Dear colleague,

A shell of fixed orbital angular momentum with a constant pairing force has a spectrum that follows from the algebra of angular momentum alone. Below I derive that spectrum, the gap above the ground state and the error of the BCS energy, and then put numbers to a model of the open shell of a spherical aluminium cluster.

## 1. Premises and conventions

The valence electrons move in a spherical potential. One shell, of orbital angular momentum $l$, is partly filled; all other shells are frozen. Spin-orbit coupling is left out, so the $2(2l+1)$ states $(m,\uparrow)$ and $(m,\downarrow)$ of the open shell have one common energy, which I take as the zero of energy.

I group these states into pairs related by time reversal. The pair level $k$ consists of $k=(m,\uparrow)$ and its partner $\bar k=(-m,\downarrow)$, with the phase from time reversal absorbed into the definition of $\bar k$. As $m$ runs from $-l$ to $l$, each state of the shell is used once. The number of pair levels is therefore

$$\Omega = 2l+1 ,$$

and the shell holds up to $2\Omega$ electrons.

The operators $a_k^\dagger$ and $a_{\bar k}^\dagger$ create electrons and obey the usual anticommutation relations. The interaction moves a pair from any level $k'$ to any level $k$ with the same amplitude $-G$, where $G>0$, and the terms $k=k'$ are included:

$$H=-G\sum_{k,k'=1}^{\Omega} a_k^\dagger a_{\bar k}^\dagger\, a_{\bar k'}a_{k'} .$$

With the definitions

$$S_+=\sum_k a_k^\dagger a_{\bar k}^\dagger ,\qquad S_-=(S_+)^\dagger=\sum_k a_{\bar k}a_k ,$$

this is $H=-G\,S_+S_-$.

## 2. The pair operators form an angular momentum

Consider one pair level first. Write $s_k^+=a_k^\dagger a_{\bar k}^\dagger$, $s_k^-=a_{\bar k}a_k$, and let $n_k$, $n_{\bar k}$ be the occupation operators. The two orderings of the product are

$$s_k^+s_k^-=a_k^\dagger\,(a_{\bar k}^\dagger a_{\bar k})\,a_k=n_kn_{\bar k},$$

$$s_k^-s_k^+=a_{\bar k}\,(a_ka_k^\dagger)\,a_{\bar k}^\dagger=(1-n_k)(1-n_{\bar k}).$$

The first tests whether the level is full, the second whether it is empty. Their difference is

$$[s_k^+,s_k^-]=n_k+n_{\bar k}-1\equiv 2s_k^0 .$$

Since $s_k^\pm$ changes $n_k+n_{\bar k}$ by $\pm2$, it changes $s_k^0$ by $\pm1$, which means $[s_k^0,s_k^\pm]=\pm s_k^\pm$.

Operators of different pair levels commute, because each is built from an even number of fermion operators. The commutators therefore add up over $k$:

$$[S_+,S_-]=2S_0,\qquad [S_0,S_\pm]=\pm S_\pm,\qquad S_0=\tfrac12(\hat N-\Omega),$$

where $\hat N$ counts the electrons in the shell. These are the commutation relations of an angular momentum. It is called quasi-spin: its "projection" $S_0$ measures the filling of the shell, and it is distinct from the electrons' real spin.

The squared quasi-spin is

$$\mathbf S^2=S_0^2+\tfrac12(S_+S_-+S_-S_+).$$

Inserting $S_-S_+=S_+S_--2S_0$ gives $\mathbf S^2=S_0^2+S_+S_--S_0$, and hence

$$H=-G\left(\mathbf S^2-S_0^2+S_0\right).$$

The Hamiltonian is now a function of two commuting operators whose eigenvalues are known from angular momentum theory.

## 3. Seniority and the energies

The space of the shell has finite dimension, $S_0$ is Hermitian and $S_-$ is the adjoint of $S_+$. Under these conditions the space splits into multiplets. Each has a quasi-spin $S$, an integer or half-integer, and one state for each $S_0=-S,-S+1,\dots,S$.

Go to the bottom of a multiplet, where $S_-$ gives zero, and call the number of electrons there $v$. This number is the seniority. At the bottom $S_0=-S$, while the definition of $S_0$ gives $S_0=(v-\Omega)/2$. Thus

$$S=\tfrac12(\Omega-v),\qquad 0\le v\le\Omega .$$

Every integer $v$ in this range occurs: put $v$ electrons into $v$ different pair levels, one in each. No level is then full, and $S_-$ annihilates the state.

Each application of $S_+$ adds two electrons, until $S_0=+S$ is reached. A multiplet of seniority $v$ thus contains the electron numbers

$$N=v,\;v+2,\;\dots,\;2\Omega-v .$$

Equivalently, a shell with $N$ electrons has seniorities of the same parity as $N$ with $v\le\min(N,2\Omega-N)$.

Now insert $S=(\Omega-v)/2$ and $S_0=(N-\Omega)/2$ into $H$. Since $S_0(S_0-1)=\tfrac14(\Omega-N)(\Omega-N+2)$,

$$E(N,v)=-\frac G4\Big[(\Omega-v)(\Omega-v+2)-(\Omega-N)(\Omega-N+2)\Big].$$

Set $A=\Omega-v$ and $B=\Omega-N$. The bracket is $A^2-B^2+2(A-B)=(A-B)(A+B+2)$, with $A-B=N-v$ and $A+B=2\Omega-N-v$. The result is

$$\boxed{E(N,v)=-\frac G4\,(N-v)(2\Omega-N-v+2)}$$

You can check it by hand for two electrons. In the space of the $\Omega$ states with one full pair level, $H$ is $-G$ times a matrix whose entries are all 1. The uniform sum of these states has energy $-G\Omega$, and the $\Omega-1$ combinations orthogonal to it have energy 0. The formula gives the same: $E(2,0)=-G\Omega$ and $E(2,2)=0$.

This example also shows what seniority means. The state $(s_1^+-s_2^+)|0\rangle$ contains a full pair level in each term, yet $S_-$ annihilates it, so it has $v=2$. Seniority counts the electrons that take no part in the coherent pair created by $S_+$, whether or not they sit in different levels.

**How many states share an energy.** Let $d_v$ be the number of multiplets of seniority $v$. There are $\binom{2\Omega}{v}$ states with $v$ electrons. For $v\le\Omega$, each multiplet with seniority $v'\le v$ of the same parity supplies one of them. Subtracting the same count for $v-2$ electrons leaves

$$d_v=\binom{2\Omega}{v}-\binom{2\Omega}{v-2},$$

where the second term is zero for $v<2$. There is one multiplet with $v=0$, and there are $d_2=\Omega(2\Omega-1)-1$ with $v=2$.

## 4. The gap

At fixed $N$ the term in $S_0$ is common to all states, and the energies differ through $-G\,S(S+1)$. Raising $v$ by 2 lowers $S$ by 1, and $S(S+1)-(S-1)S=2S$, so

$$E(N,v+2)-E(N,v)=G(\Omega-v),$$

provided both seniorities are allowed. The difference is positive, so the energy rises with $v$. For even $N$ the ground state has $v=0$, the first excited level has $v=2$, and

$$\boxed{E(N,2)-E(N,0)=G\,\Omega\qquad (N\ \text{even},\ 2\le N\le 2\Omega-2)}$$

The gap does not depend on $N$ within this range. The empty and the full shell are excluded because each consists of a single state, with $v=0$. For odd $N$ the ground state has $v=1$, and the step to $v=3$, where it is allowed, is $G(\Omega-1)$.

**Adding and removing electrons.** Suppose that you measure ground-state energies $E_0(N)$ for successive $N$ rather than excitations. Form the second difference

$$D(N)=E_0(N+1)+E_0(N-1)-2E_0(N).$$

Let the total energy contain, besides $E(N,v)$, a term linear in $N$ from the level energy and a charging term $\tfrac12CN^2$ with constant $C$. The linear term cancels in $D$, and the charging term contributes $C$. The pairing part follows from the boxed energy with $v=0$ for even and $v=1$ for odd electron numbers:

$$D(N)=C+G(\Omega+1)\quad(N\text{ even},\ 2\le N\le2\Omega-2),$$

$$D(N)=C-G\,\Omega\quad(N\text{ odd},\ 1\le N\le2\Omega-1).$$

The difference between an even and an odd value is $G(2\Omega+1)$, free of $C$. Subtracting twice the gap $G\Omega$ leaves $G$ itself. In this model the two measurements together therefore determine both $G$ and $\Omega$.

## 5. The BCS energy

The BCS state gives up a sharp electron number in exchange for a simple product form. Because all pair levels are equivalent in $H$, I take the same real amplitudes $u,w\ge0$ for each:

$$|\phi\rangle=\prod_{k=1}^{\Omega}\left(u+w\,s_k^+\right)|0\rangle,\qquad u^2+w^2=1 .$$

The letter $w$ avoids a clash with the seniority. Each pair level is full with probability $w^2$, so the mean electron number is $2\Omega w^2$. Setting it equal to the desired even $N$ fixes

$$w^2=\frac{N}{2\Omega},\qquad u^2=\frac{2\Omega-N}{2\Omega}.$$

The mean of $S_+S_-$ has two kinds of terms:

- For $k=k'$, $\langle s_k^+s_k^-\rangle=\langle n_kn_{\bar k}\rangle=w^2$. There are $\Omega$ such terms.
- For $k\ne k'$, the product form gives $\langle s_k^+\rangle\langle s_{k'}^-\rangle=(uw)^2$. There are $\Omega(\Omega-1)$ such terms.

Together,

$$\langle S_+S_-\rangle=\Omega w^2+\Omega(\Omega-1)u^2w^2
=\frac N2+\frac{(\Omega-1)N(2\Omega-N)}{4\Omega}.$$

The last fraction equals $\tfrac N4\left(2\Omega-N-2+\tfrac N\Omega\right)$, and the $-2$ in it cancels the term $N/2$. Hence

$$\boxed{E_{\rm BCS}=-\frac G4\,N\left(2\Omega-N+\frac N\Omega\right)}$$

**The error and its origin.** Subtracting $E(N,0)=-\tfrac G4N(2\Omega-N+2)$ gives

$$E_{\rm BCS}-E(N,0)=\frac G4\,\frac{N(2\Omega-N)}{\Omega}\ \ge 0 .$$

This excess comes from the spread in electron number. Since $(s_k^+)^2=0$, each factor of $|\phi\rangle$ with $u>0$ can be written as $u\exp(w s_k^+/u)$, so that

$$|\phi\rangle=u^\Omega\exp\!\left(\frac wu S_+\right)|0\rangle .$$

Expanding the exponential produces the states $(S_+)^p|0\rangle$, which are the $v=0$ ground states with $N'=2p$ electrons. The BCS energy is therefore the average of $E(N',0)$ over the distribution of $N'$. As

$$E(N',0)=-\frac G4\left[(2\Omega+2)N'-N'^2\right]$$

is quadratic in $N'$, its average exceeds its value at the mean by $\tfrac G4$ times the variance of $N'$. The number $p$ of full levels follows a binomial distribution with $\Omega$ trials and probability $w^2$. The variance of $N'=2p$ is thus $4\Omega u^2w^2=N(2\Omega-N)/\Omega$, which reproduces the excess found above. For the full shell, $u=0$, both the variance and the excess vanish.

Relative to the size of the ground-state energy, for $0<N\le2\Omega$, the error is

$$r=\frac{E_{\rm BCS}-E(N,0)}{|E(N,0)|}=\frac{2\Omega-N}{\Omega\,(2\Omega-N+2)}<\frac1\Omega .$$

The inequality holds because $2\Omega-N$ is smaller than $2\Omega-N+2$. If $\Omega$ grows at fixed filling $f=N/(2\Omega)<1$, then

$$\Omega\, r=\frac{\Omega(1-f)}{\Omega(1-f)+1}\to1,$$

so the relative error is of order $1/\Omega$.

## 6. Numbers for a model aluminium cluster

For the open shell of a spherical aluminium cluster I assume $l=$ 5, an occupation of $N=$ 8 electrons and a pairing strength $G=$ 5 meV. All three are assumed parameters, so the energies below belong to the model and are not measured properties of aluminium.

The shell has $\Omega=2l+1=$ 11 pair levels and room for 22 electrons. The allowed seniorities are even and run from 0 to 8. The boxed energy formula gives:

| Seniority $v$ | $E(N,v)$ in meV | Step to the next level in meV |
|---|---|---|
| 0 | −160 | 55 |
| 2 | −105 | 45 |
| 4 | −60 | 35 |
| 6 | −25 | 25 |
| 8 | 0 | – |

The first step is the gap $G\Omega=$ 55 meV. It leads from a single ground state to a level of 230 states. Adding two electrons to the shell shifts the ground-state energy but leaves this gap unchanged.

The even-odd difference of $D(N)$ is $G(2\Omega+1)=$ 115 meV. Subtracting twice the gap returns the assumed $G$.

The BCS energy is −147 meV, which lies 12.7 meV above the ground-state energy of −160 meV. The relative error is 7.95 percent, below the bound $1/\Omega$ of 9.09 percent.

The energy of the open shell is plotted against the electron number $N$ for the ground state, the first excited level and the BCS state, with $\Omega=$ 11 and $G=$ 5 meV held fixed; only even $N$ have physical meaning, and the lines between them guide the eye. The two exact curves keep the same vertical distance $G\Omega$ at every filling shown, although each of them bends strongly with $N$. The BCS curve runs between them, much closer to the ground state.

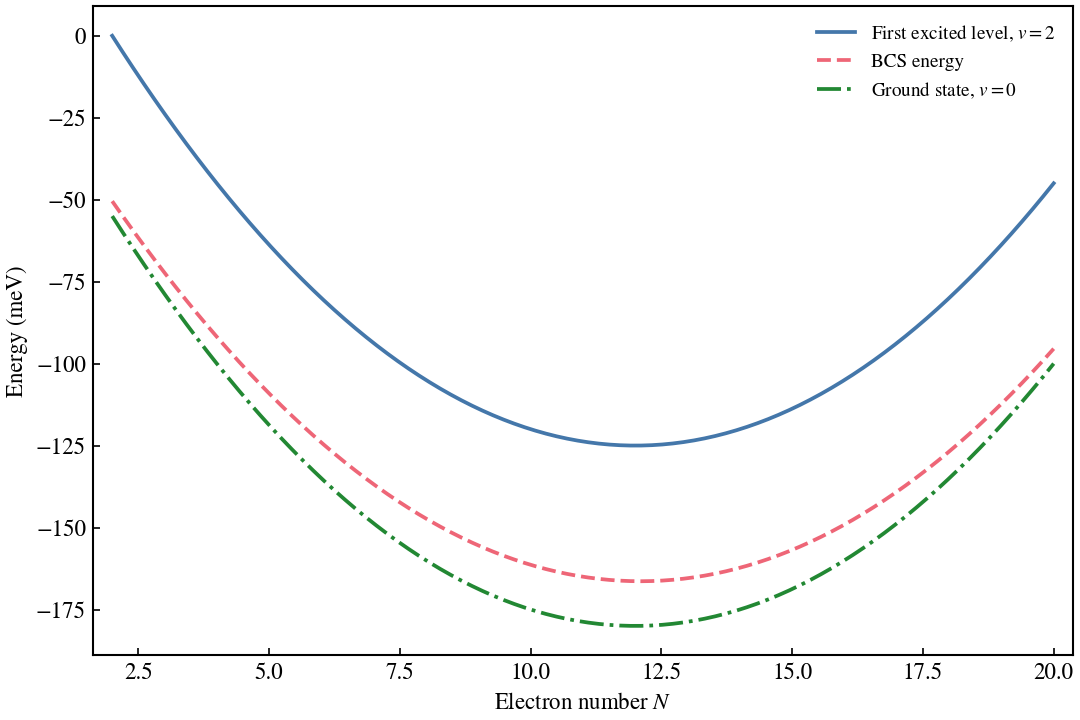

